\section*{Minimum anneal temperature for selective upper-tier processing}

\subsection*{Premises}

A wanted process (index 1) and a damage process (index 2) run at a common absolute temperature $T$ with rates
\begin{equation}
r_i=A_i\,e^{-E_i/kT},\qquad 0<E_2<E_1,
\end{equation}
where $k$ is Boltzmann's constant and $A_i$, $E_i$ are constant. Progress and damage are the time integrals of $r_1$ and $r_2$. Each of $M$ later tiers receives one identical anneal, which must bring a fresh layer to progress $X$. For first-order conversion to a fraction $f$, $X=-\ln(1-f)$. For a planar front that regrows an amorphous silicon layer of thickness $d$ at speed $ar_1$, $X=d/a$.

The copper interconnect of the bottom tier starts undamaged, accumulates damage $D$ over all $M$ anneals without healing, and tolerates $D\le Q$. Each anneal is an isothermal hold of duration $t$. Heating and cooling are instantaneous except in Question 6.

All numerical results belong to a model stack with these assumed parameters: $E_1=2.7$ eV, $A_1=10^{16}$ s$^{-1}$ and $a=0.3$ nm for regrowth; $E_2=1.0$ eV, $A_2=1000$ s$^{-1}$ and $Q=0.1$ for the copper line. The layer has $d=30$ nm, so $X=100$, and $M=4$ unless stated otherwise.

\subsection*{Question 1. Find the dimensionless groups}

Define $\tau_1=X/A_1$, $\tau_2=Q/A_2$ and $\Delta E=E_1-E_2$. The requirements $r_1t\ge X$ and $Mr_2t\le Q$ confine the hold to the window
\begin{equation}\label{eq:window}
\tau_1e^{E_1/kT}\le t\le\frac{\tau_2}{M}\,e^{E_2/kT}.
\end{equation}
It contains three times ($t$, $\tau_1$, $\tau_2/M$) and three energies ($kT$, $E_1$, $E_2$). Six quantities in two independent dimensions give, by Buckingham's theorem, four groups:
\begin{equation}
\frac{t}{\tau_1},\qquad G=\frac{\tau_2}{M\tau_1}=\frac{QA_1}{MXA_2},\qquad
\theta=\frac{kT}{\Delta E},\qquad \varepsilon=\frac{E_2}{E_1}.
\end{equation}
The ratio of the upper to the lower bound in \eqref{eq:window} is $Ge^{-1/\theta}$. The value of $\theta$ at which the window opens is therefore a function of $G$ alone.

\subsection*{Question 2. Derive the minimum temperature and its hold time}

Damage grows with $t$, so it is least at the lower bound of \eqref{eq:window}, where
\begin{equation}\label{eq:damage}
D=MX\frac{A_2}{A_1}\,e^{\Delta E/kT}=\frac{Q}{G}\,e^{1/\theta}.
\end{equation}
This decreases with temperature. With $L=\ln G$, the condition $D\le Q$ reads $1/\theta\le L$. For $L\le0$ no finite temperature satisfies it. For $L>0$,
\begin{equation}\label{eq:Tmin}
\boxed{\,T\ge T_{\min}=\frac{E_1-E_2}{k\ln[QA_1/(MXA_2)]}\,}
\end{equation}
At $T_{\min}$ both bounds of the window equal
\begin{equation}\label{eq:tstar}
t_*=\tau_1G^{s}=\frac{\tau_2}{M}\,G^{s-1},\qquad s=\frac{E_1}{\Delta E}=\frac{1}{1-\varepsilon}.
\end{equation}
The upper bound falls as $T$ rises, so no admissible hold exceeds $t_*$. The model has $\tau_1=1.00 \times 10^{-14}$ s, $\tau_2=1.00 \times 10^{-4}$ s and $s=1.59$, which give
\begin{center}
\begin{tabular}{cccc}
$M$ & $L$ & $T_{\min}$ (K) & $t_*$ (s)\\
\hline
1 & $23.0$ & $857$ & $76.3$\\
$4$ & $21.6$ & $912$ & $8.44$\\
16 & $20.3$ & $974$ & $0.933$
\end{tabular}
\end{center}

The window opens where the steep lower bound of \eqref{eq:window}, set by progress, falls below the upper bound, set by damage; admissible holds lie between the two curves to the right of their crossing. The bounds are plotted against $T$ for the three values of $M$ in the table, at fixed $X=100$ and $Q=0.1$, with the crossing for $M=4$ marked at $T_{\min}=912$ K and $t_*=8.44$ s. Adding tiers lowers only the upper bound, so the crossing slides along the lower bound to a higher temperature and a shorter hold.

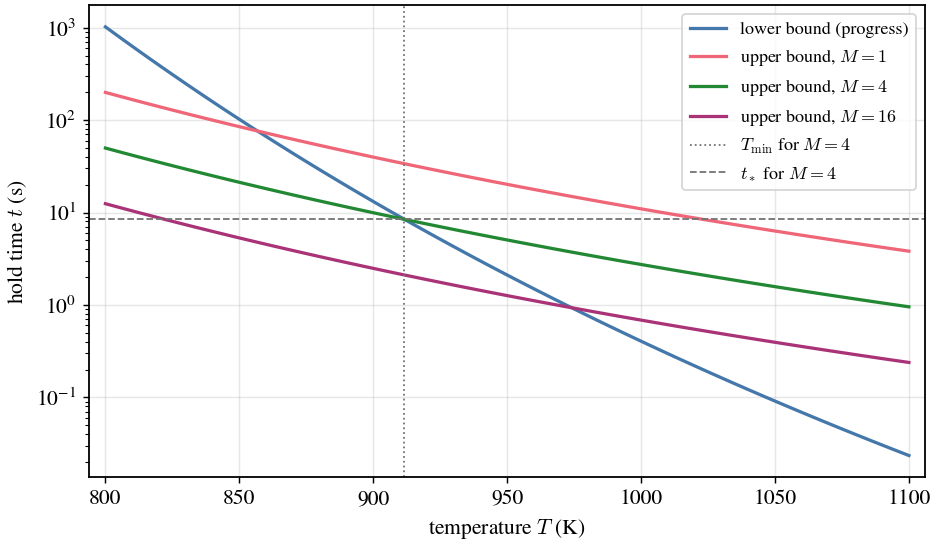

\subsection*{Question 3. Find the limits in $M$, $X$, $Q$ and the prefactors}

Multiplying $M$, $X$ or $A_2$ by $\lambda$, or dividing $Q$ or $A_1$ by $\lambda$, replaces $G$ by $G/\lambda$. With $u=\ln\lambda/L<1$, equation \eqref{eq:Tmin} gives
\begin{equation}\label{eq:scale}
\frac{T_{\min}(\lambda)}{T_{\min}(1)}=\frac{1}{1-u}=1+u+\frac{u^2}{1-u}.
\end{equation}

\emph{Small changes.} For $|u|\ll1$ the shift is linear in $\ln\lambda$, with leading correction $u^2$. Doubling $M$ raises the model's threshold by $30.2$ K, of which the linear term supplies $29.2$ K. By \eqref{eq:tstar}, $t_*\propto M^{-s}$, so the hold is multiplied by $0.333$.

\emph{Crossover.} The last term of \eqref{eq:scale} equals the linear term at $u=1/2$, that is, at $\lambda=\sqrt G$. There the threshold has doubled.

\emph{Large $G$.} As $\lambda\to0$ the ratio \eqref{eq:scale} becomes $|u|^{-1}-|u|^{-2}+O(|u|^{-3})$. The threshold tends to zero as an inverse logarithm.

\emph{$G$ near 1.} Put $G=1+\delta$ with $0<\delta\ll1$. Inverting $\ln(1+\delta)=\delta-\delta^2/2+\delta^3/3-\dots$ gives
\begin{equation}
\frac{kT_{\min}}{\Delta E}=\frac1\delta+\frac12-\frac{\delta}{12}+O(\delta^2).
\end{equation}
The pole comes from a floor on the damage. For $\theta\gg1$, equation \eqref{eq:damage} becomes $D=D_\infty[1+1/\theta+O(\theta^{-2})]$ with $D_\infty=MXA_2/A_1$, and $\delta=Q/D_\infty-1$ is the relative margin of the budget above this floor.

\subsection*{Question 4. Find the limits in the activation energies}

Scaling both energies by one factor scales $T_{\min}$ by that factor and leaves $t_*$ unchanged. At fixed $E_1$ and $L$,
\begin{equation}
T_{\min}=\frac{E_1(1-\varepsilon)}{kL},\qquad
t_*=\frac{\tau_2}{M}\exp\frac{\varepsilon L}{1-\varepsilon}.
\end{equation}

\emph{Small $\varepsilon$.} Expansion gives $t_*=(\tau_2/M)[1+\varepsilon L+O(\varepsilon^2)]$. At leading order the damage rate is independent of temperature, and the tiers share the time $\tau_2$ equally. The crossover to exponential growth of $t_*$ lies where the exponent reaches 1, at $\varepsilon=1/(1+L)=0.0442$.

\emph{$\varepsilon$ near 1.} The threshold vanishes linearly in $1-\varepsilon$, while $t_*=\tau_1\exp[L/(1-\varepsilon)]$ diverges. If the hold may not exceed $t_{\max}>\tau_1$, the lower bound of \eqref{eq:window} adds the condition
\begin{equation}
T\ge T_t=\frac{E_1}{k\ln(t_{\max}/\tau_1)}.
\end{equation}
The lowest usable temperature is the larger of $T_{\min}$ and $T_t$. For $t_{\max}>\tau_2/M$ they cross at
\begin{equation}
\varepsilon_c=1-\frac{L}{\ln(t_{\max}/\tau_1)}.
\end{equation}
For $t_{\max}=3600$ s, $T_t=775$ K and $\varepsilon_c=0.465$. The model's $\varepsilon=0.370$ lies below $\varepsilon_c$, so damage sets its minimum temperature.

\subsection*{Question 5. How many tiers can be added?}

Impose a ceiling $T\le T_c$ and a shortest hold $t_0>\tau_1$, with no longest hold. Every admissible anneal has $T\ge T_{\min}$ and $t\le t_*$, and the pair $(T_{\min},t_*)$ itself satisfies \eqref{eq:window}. Feasibility is therefore equivalent to $T_{\min}\le T_c$ together with $t_*\ge t_0$. Solving each for $M$ gives
\begin{equation}
M\le M_T=\frac{\tau_2}{\tau_1}\,e^{-\Delta E/kT_c},\qquad
M\le M_t=\frac{\tau_2}{\tau_1}\left(\frac{\tau_1}{t_0}\right)^{1/s}.
\end{equation}
The two limits coincide at $t_0=t_\times=\tau_1e^{E_1/kT_c}$. For $t_0>t_\times$ the hold limits the stack, and the bound scales as $t_0^{-1/s}$. For $t_0<t_\times$ the ceiling limits it, and shorter holds gain nothing.

With $T_c=1100$ K and $t_0=1$ s, the model gives $M_T=163$, $M_t=15.3$ and $t_\times=0.0235$ s. The hold is the binding limit and allows $15$ later tiers.

\subsection*{Question 6. Correct the threshold for finite ramps}

Assume $L>\ln(E_1/E_2)$, as in the model, and remove the imposed limits on hold and temperature. Let heating and cooling follow $1/T'=1/T+bt'$, where $b>0$ is constant and $t'$ runs from the nearer end of the hold to infinity. The two ramps add to the integral of $r_i$ the amount
\begin{equation}
2\int_0^\infty A_i\,e^{-E_i(1/T+bt')/k}\,dt'=r_i(T)\,w_i,\qquad w_i=\frac{2k}{bE_i}.
\end{equation}
The required hold becomes $t=\tau_1e^{E_1/kT}-w_1$, and the damage is $D=Mr_2(t+w_2)$. Define $z=L-1/\theta$ and $\eta=(w_2-w_1)/t_*>0$. Then $\tau_1e^{E_1/kT}=t_*e^{-sz}$ and $Mr_2/Q=e^{(s-1)z}/t_*$, so
\begin{equation}\label{eq:ramp}
\frac{D}{Q}=e^{-z}+\eta\,e^{(s-1)z}.
\end{equation}
Where the required $t$ is negative, the hold is zero and the damage exceeds \eqref{eq:ramp}. In either case $D\le Q$ requires
\begin{equation}
\eta\le g(z)=e^{-(s-1)z}-e^{-sz}.
\end{equation}
The threshold is the smaller root of $g(z)=\eta$. Since $w_1=(s-1)\eta t_*$, the hold there equals $t_*g'(z)$, which is non-negative on the rising branch of $g$.

\emph{Fast ramps.} Inverting $g=z-(s-\tfrac12)z^2+O(z^3)$ gives $z=\eta+(s-\tfrac12)\eta^2+O(\eta^3)$. The threshold becomes
\begin{equation}
T_{\rm ramp}=\frac{T_{\min}}{1-z/L}=T_{\min}\left[1+\frac{\eta}{L}+O(\eta^2)\right].
\end{equation}

\emph{Slow ramps.} The derivative $g'$ vanishes at $e^z=s/(s-1)=E_1/E_2$, where $g$ takes its maximum
\begin{equation}
\eta_c=\frac{(s-1)^{s-1}}{s^s}.
\end{equation}
At $\eta=\eta_c$ the hold has shrunk to zero and the threshold has reached its largest value, $\Delta E/\{k[L-\ln(E_1/E_2)]\}$. For $\eta>\eta_c$ no temperature meets both requirements.

For $b=0.0001$ K$^{-1}$s$^{-1}$ the model has $\eta=0.129$, below $\eta_c=0.351$. The root of $g(z)=\eta$ raises the threshold by $6.4$ K, against $5.4$ K from the first-order term. Because $\eta\propto1/b$, the window closes at $b=3.66 \times 10^{-5}$ K$^{-1}$s$^{-1}$, where the threshold is $956$ K.